# Generalised photoconductance lifetime and quasi-steady-state error

## Statement

Let $\Delta n(t)$ be the excess electron density of an illuminated wafer and $G(t)$ the photogeneration rate, both averaged over the wafer thickness. The effective lifetime follows from the two at every instant with $\Delta n>0$:

$$\tau_{\rm eff}=\frac{\Delta n}{G-\dfrac{d\Delta n}{dt}}. \tag{1}$$

The steady-state formula drops the derivative and returns the apparent lifetime

$$y(t)=\frac{\Delta n(t)}{G(t)}. \tag{2}$$

For a flash $G=G_0e^{-t/\tau_f}$, $t\ge 0$, and a constant lifetime $\tau_{\rm eff}=\tau$, the apparent lifetime is

$$y(t)=\frac{1-e^{-kt}}{k}+y_0e^{-kt},\qquad k=\frac1\tau-\frac1{\tau_f}, \tag{3}$$

with $y_0=\Delta n(0)/G_0$. If $\tau<\tau_f$, it tends to

$$y_\infty=\frac1k=\frac{\tau}{1-\tau/\tau_f}, \tag{4}$$

so that the steady-state formula overstates the lifetime by the relative error

$$\varepsilon=\frac{y_\infty-\tau}{\tau}=\frac{\tau}{\tau_f-\tau}. \tag{5}$$

If $\tau\ge\tau_f$, the apparent lifetime grows without bound.

## Premises and conventions

1. The wafer occupies $0\le z\le W$ and is uniform along its plane, as is the illumination. Carriers then have a net flow along $z$ alone.
2. The electron density is $n=n_0+\Delta n$, where the dark equilibrium density $n_0$ does not depend on time. Local quantities are written $\Delta n(z,t)$; the symbol without $z$ is the thickness average.
3. The local rate $g(z,t)$ counts electron–hole pairs created by light per volume and time. The local rate $u(z,t)$ is the net bulk recombination rate, that is, recombination minus thermal generation. The net surface recombination rates per area are $U_0$ at $z=0$ and $U_W$ at $z=W$.
4. The wafer is neutral as a whole, and the charge held in traps and at the surfaces does not change. The thickness averages of the excess electron and hole densities are therefore equal, $\Delta n=\Delta p$.
5. The mobilities $\mu_n$ and $\mu_p$ are uniform and constant during the measurement. This premise serves the conversion of conductance to density.
6. For results (3) to (5), the lifetime does not depend on $\Delta n$ or on time, and the flash has one decay constant $\tau_f$ from $t=0$ on. Result (1) needs neither condition.

The elementary charge $q$ is positive. The flash decay constant $\tau_f$ is the time in which $G$ falls to $1/e$ of its value.

## Proof of the generalised formula

**Local balance.** Let $F(z,t)$ be the electron particle flux, positive towards increasing $z$. Conservation of electrons reads

$$\frac{\partial\Delta n(z,t)}{\partial t}=g-u-\frac{\partial F}{\partial z}. \tag{6}$$

The time derivative of $n_0$ is absent by premise 2.

**Average over the thickness.** Integrate (6) from $0$ to $W$ and divide by $W$:

$$\frac{d\Delta n}{dt}=G-\frac1W\int_0^W u\,dz-\frac{F(W,t)-F(0,t)}{W},\qquad G=\frac1W\int_0^W g\,dz. \tag{7}$$

Electrons that reach a surface recombine there, because the surface charge is constant. At the rear the flux into the surface is $F(W,t)=U_W$. At the front the flux into the surface points towards decreasing $z$, so $-F(0,t)=U_0$. Equation (7) becomes

$$\frac{d\Delta n}{dt}=G-U,\qquad U=\frac1W\left(\int_0^W u\,dz+U_0+U_W\right). \tag{8}$$

**Definition of the lifetime.** The effective lifetime is the ratio of the averaged excess density to the total recombination rate per volume,

$$\tau_{\rm eff}=\frac{\Delta n}{U}. \tag{9}$$

It contains bulk and surface recombination together. Equation (8) gives $U=G-d\Delta n/dt$, and insertion in (9) yields (1). No assumption on the recombination law has entered, so $\tau_{\rm eff}$ may vary with injection. $\square$

**Two limits.** At an instant where $d\Delta n/dt=0$, equation (1) reduces to the steady-state formula $\Delta n/G$. With the light off, $G=0$, it reduces to the transient formula $-\Delta n/(d\Delta n/dt)$.

## Form in terms of photoconductance

The light-induced change of the sheet conductance is the depth integral of the change in conductivity:

$$\Delta\sigma_s=q\int_0^W\left[\mu_n\Delta n(z,t)+\mu_p\Delta p(z,t)\right]dz=q\mu_sW\Delta n,\qquad \mu_s=\mu_n+\mu_p. \tag{10}$$

The second equality uses uniform mobilities and $\Delta n=\Delta p$ for the averages. Express the generation as a current density $J_{\rm ph}=qWG$. Multiplying the numerator and denominator of (1) by the constant $q\mu_sW$ gives

$$\tau_{\rm eff}=\frac{\Delta\sigma_s}{\mu_sJ_{\rm ph}-\dfrac{d\Delta\sigma_s}{dt}}. \tag{11}$$

The conductance signal supplies $\Delta\sigma_s$ and its slope; the light signal supplies $J_{\rm ph}$.

## Proof of the quasi-steady-state error

**Equation for the apparent lifetime.** With constant $\tau$, the balance (8) is

$$\frac{d\Delta n}{dt}=G-\frac{\Delta n}{\tau}. \tag{12}$$

Differentiate the quotient $y=\Delta n/G$. The flash obeys $dG/dt=-G/\tau_f$, hence

$$\frac{dy}{dt}=\frac1G\frac{d\Delta n}{dt}-\frac{\Delta n}{G^2}\frac{dG}{dt}
=1-\frac y\tau+\frac y{\tau_f}=1-ky. \tag{13}$$

The falling light contributes the positive term $y/\tau_f$: the denominator of $y$ shrinks while the carriers are still present.

**Solution.** Multiply (13) by $e^{kt}$ and collect the terms in $y$:

$$\frac{d}{dt}\left(ye^{kt}\right)=e^{kt}.$$

Integration from $0$ to $t$ gives, for $k\ne0$,

$$y(t)e^{kt}-y_0=\frac{e^{kt}-1}{k}.$$

Multiplication by $e^{-kt}$ gives (3). For a wafer that is dark before the flash, $y_0=0$, and the density itself is

$$\Delta n(t)=Gy=\frac{G_0}{k}\left(e^{-t/\tau_f}-e^{-t/\tau}\right), \tag{14}$$

because $k+1/\tau_f=1/\tau$.

**Three regimes.**

- For $\tau<\tau_f$, $k$ is positive and the exponentials in (3) vanish at late times. The remainder is $1/k=\tau\tau_f/(\tau_f-\tau)$, which is (4). Subtracting $\tau$ and dividing by $\tau$ gives (5).
- For $\tau=\tau_f$, $k$ is zero and (13) reads $dy/dt=1$. The apparent lifetime is $y=y_0+t$; from a dark start it equals the time since the flash began.
- For $\tau>\tau_f$, $k$ is negative. With $\kappa=-k$, equation (3) becomes $y=(e^{\kappa t}-1)/\kappa+y_0e^{\kappa t}$, which grows exponentially at late times.

This proves the statement. $\square$

## Consequences

### Duration of the start-up transient

For $\tau<\tau_f$, equation (3) can be written as

$$y-y_\infty=(y_0-y_\infty)e^{-t/y_\infty}. \tag{15}$$

The apparent lifetime thus relaxes with a time constant equal to its own final value $y_\infty$, which exceeds $\tau$. From a dark start, the remaining relative deviation from $y_\infty$ falls to a chosen fraction $\eta$ at

$$t_\eta=y_\infty\ln\frac1\eta. \tag{16}$$

By then the generation has dropped to

$$\frac{G(t_\eta)}{G_0}=e^{-t_\eta/\tau_f}=\eta^{\,y_\infty/\tau_f}=\eta^{\,\varepsilon}, \tag{17}$$

since $y_\infty/\tau_f=\tau/(\tau_f-\tau)=\varepsilon$. A larger steady-state error therefore comes with a weaker light signal when the transient has died down to the fraction $\eta$.

### The instant at which the steady-state formula is correct

Equation (12) may be written $d\Delta n/dt=G(1-y/\tau)$. The steady-state formula returns $y=\tau$ precisely when the carrier density is stationary. From a dark start, (3) gives $dy/dt=e^{-kt}>0$, so $y$ rises steadily and meets $\tau$ once. Setting $y=\tau$ gives

$$1-e^{-kt_*}=k\tau=1-\frac{\tau}{\tau_f},\qquad
t_*=\frac{\ln(\tau_f/\tau)}{k}\quad(\tau\ne\tau_f). \tag{18}$$

Before $t_*$ the density rises and the formula understates the lifetime. After $t_*$ the density falls and the formula overstates it. For $\tau=\tau_f$ and a dark start, $y=t$ gives $t_*=\tau$.

### What the transient formula returns under the flash

If the slope is kept but the generation is dropped, the returned value is $\tau_{\rm tr}=-\Delta n/(d\Delta n/dt)$. Division of (12) by $-\Delta n$ gives

$$\frac1{\tau_{\rm tr}}=\frac1\tau-\frac1y. \tag{19}$$

For $\tau<\tau_f$, $1/y$ tends to $k$ and $\tau_{\rm tr}$ tends to $\tau_f$: the carrier decay then reports the flash and not the wafer. For $\tau\ge\tau_f$, $1/y$ tends to zero and $\tau_{\rm tr}$ tends to $\tau$. The generalised formula combines slope and generation and returns $\tau$ in all three regimes, since it is a rearrangement of (12).

### Correction of a late-time reading

For $\tau<\tau_f$ and after the transient, (4) can be inverted:

$$\frac1\tau=\frac1{y_\infty}+\frac1{\tau_f},\qquad \tau=\frac{y_\infty\tau_f}{y_\infty+\tau_f}. \tag{20}$$

To first order in small changes of the two measured times, the differential of (20) is

$$\frac{d\tau}{\tau}=\left(1-\frac{\tau}{\tau_f}\right)\frac{dy_\infty}{y_\infty}+\frac{\tau}{\tau_f}\frac{d\tau_f}{\tau_f}. \tag{21}$$

The first weight is $\tau/y_\infty$, and the two weights add to one. If the generation rate is overstated by a small fraction $\delta$, then $y_\infty$ is understated by $\delta$ and the corrected lifetime by $(1-\tau/\tau_f)\delta$, both to first order.

### Flash decay required for a chosen error

The late-time error of the uncorrected formula stays at or below a chosen $\varepsilon_m>0$ if $\tau/(\tau_f-\tau)\le\varepsilon_m$. With $\tau_f>\tau$, this is equivalent to

$$\tau_f\ge\tau\left(1+\frac1{\varepsilon_m}\right). \tag{22}$$

### Slope from sampled readings

Let the slope be taken from readings at $t-h$ and $t+h$ by the central difference. After the transient, for $\tau<\tau_f$, the density is proportional to $e^{-t/\tau_f}$, and

$$\frac{\Delta n(t+h)-\Delta n(t-h)}{2h}=-\frac{\sinh(h/\tau_f)}{h}\,\Delta n(t). \tag{23}$$

Insert this slope in (1) and use $G/\Delta n=k$. The lifetime $\tau_h$ so obtained satisfies

$$\frac1{\tau_h}=k+\frac{\sinh(h/\tau_f)}{h},\qquad
\frac{\tau}{\tau_h}=1+\frac{\tau}{\tau_f}\left[\frac{\sinh(h/\tau_f)}{h/\tau_f}-1\right]. \tag{24}$$

The second form follows by multiplying the first by $\tau$ and inserting $k\tau=1-\tau/\tau_f$. Since $\sinh x>x$ for $x>0$, the sampled slope makes the lifetime too small. The deviation vanishes as $h\to0$.

## Numerical illustration

An n-type float-zone silicon wafer has a constant effective lifetime of 1 ms. It is dark before $t=0$ and then receives a flash with a decay constant of 2 ms. The model assumes a thickness of 0.02 cm, an initial averaged generation rate of 10¹⁹ cm⁻³ s⁻¹ and a constant mobility sum of 1500 cm² V⁻¹ s⁻¹. The absolute densities and conductances below rest on these assumed parameters; the lifetime ratios do not.

**Late-time error.** Equation (3) has $k=$ 500 s⁻¹. The steady-state formula tends to

$$y_\infty=\frac{\tau}{1-\tau/\tau_f},$$

which is 2 ms. The relative error is 100 %.

**Course of the reading.** Density (14), its analytic derivative and the generation rate give the following values. The last column is evaluated from (1).

| $t$ (ms) | $\Delta n$ (cm⁻³) | $\Delta n/G$ (ms) | generalised lifetime (ms) |
|---|---|---|---|
| 0.5 | 3.45 × 10¹⁵ | 0.442 | 1 |
| 2 | 4.65 × 10¹⁵ | 1.26 | 1 |
| 10 | 1.34 × 10¹⁴ | 1.99 | 1 |

The density peaks at $t_*=$ 1.39 ms by (18). The first row lies before this instant and understates the lifetime; the other two lie after it and overstate it.

How does the steady-state reading change if the flash decays as fast as the carriers recombine, or faster? The plot shows $\Delta n/G$ from a dark start for a fixed lifetime of 1 ms and for flash decay constants above, equal to and below this lifetime. Only the slowest flash lets the reading level off, towards 2 ms; with equal time constants it grows linearly, and with the fastest flash it rises ever more steeply.

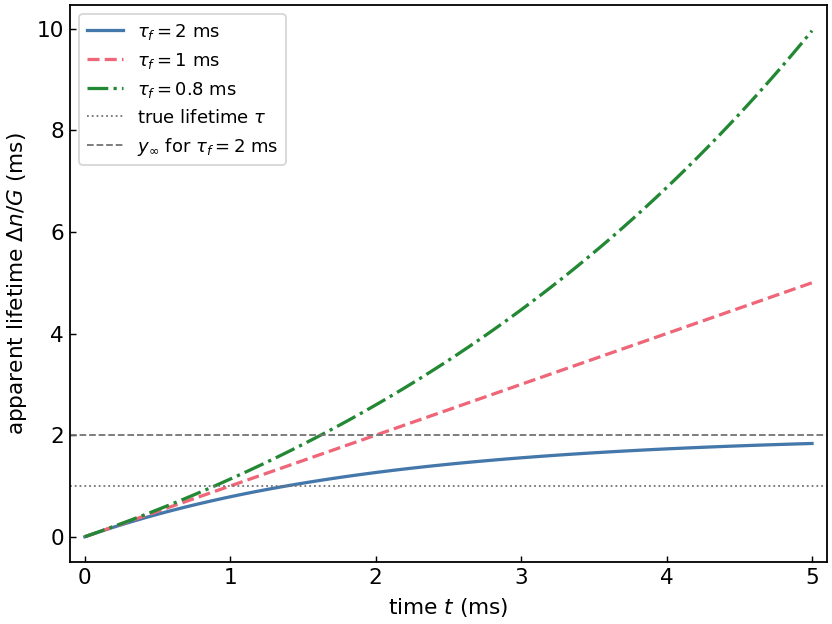

**Waiting time.** For the apparent lifetime to come within a fraction $\eta=$ 0.01 of its final value, (16) requires 9.21 ms. The generation rate has then fallen to 0.0100 of its initial value, in accordance with (17).

**Reduction of conductance readings.** At $t=$ 10 ms the model gives $\Delta\sigma_s=$ 6.43 × 10⁻⁴ S and $J_{\rm ph}=$ 2.16 × 10⁻⁴ A cm⁻². Two further model readings, taken 0.2 ms before and after, give the slope −0.320 S s⁻¹. Equation (11) then returns

$$\tau_h=\frac{\Delta\sigma_s}{\mu_sJ_{\rm ph}-\text{slope}},$$

which is 0.99921 ms. The late-time expression (24) gives 0.99917 ms. The steady-state formula applied to the same conductance and light readings gives 1.99 ms, and its correction by (20) gives 0.997 ms. That correction differs from the true lifetime because the start-up transient has not fully decayed.

**Slower flash.** To hold the uncorrected late-time error at 5 % for this wafer, (22) requires a flash decay constant of 21 ms.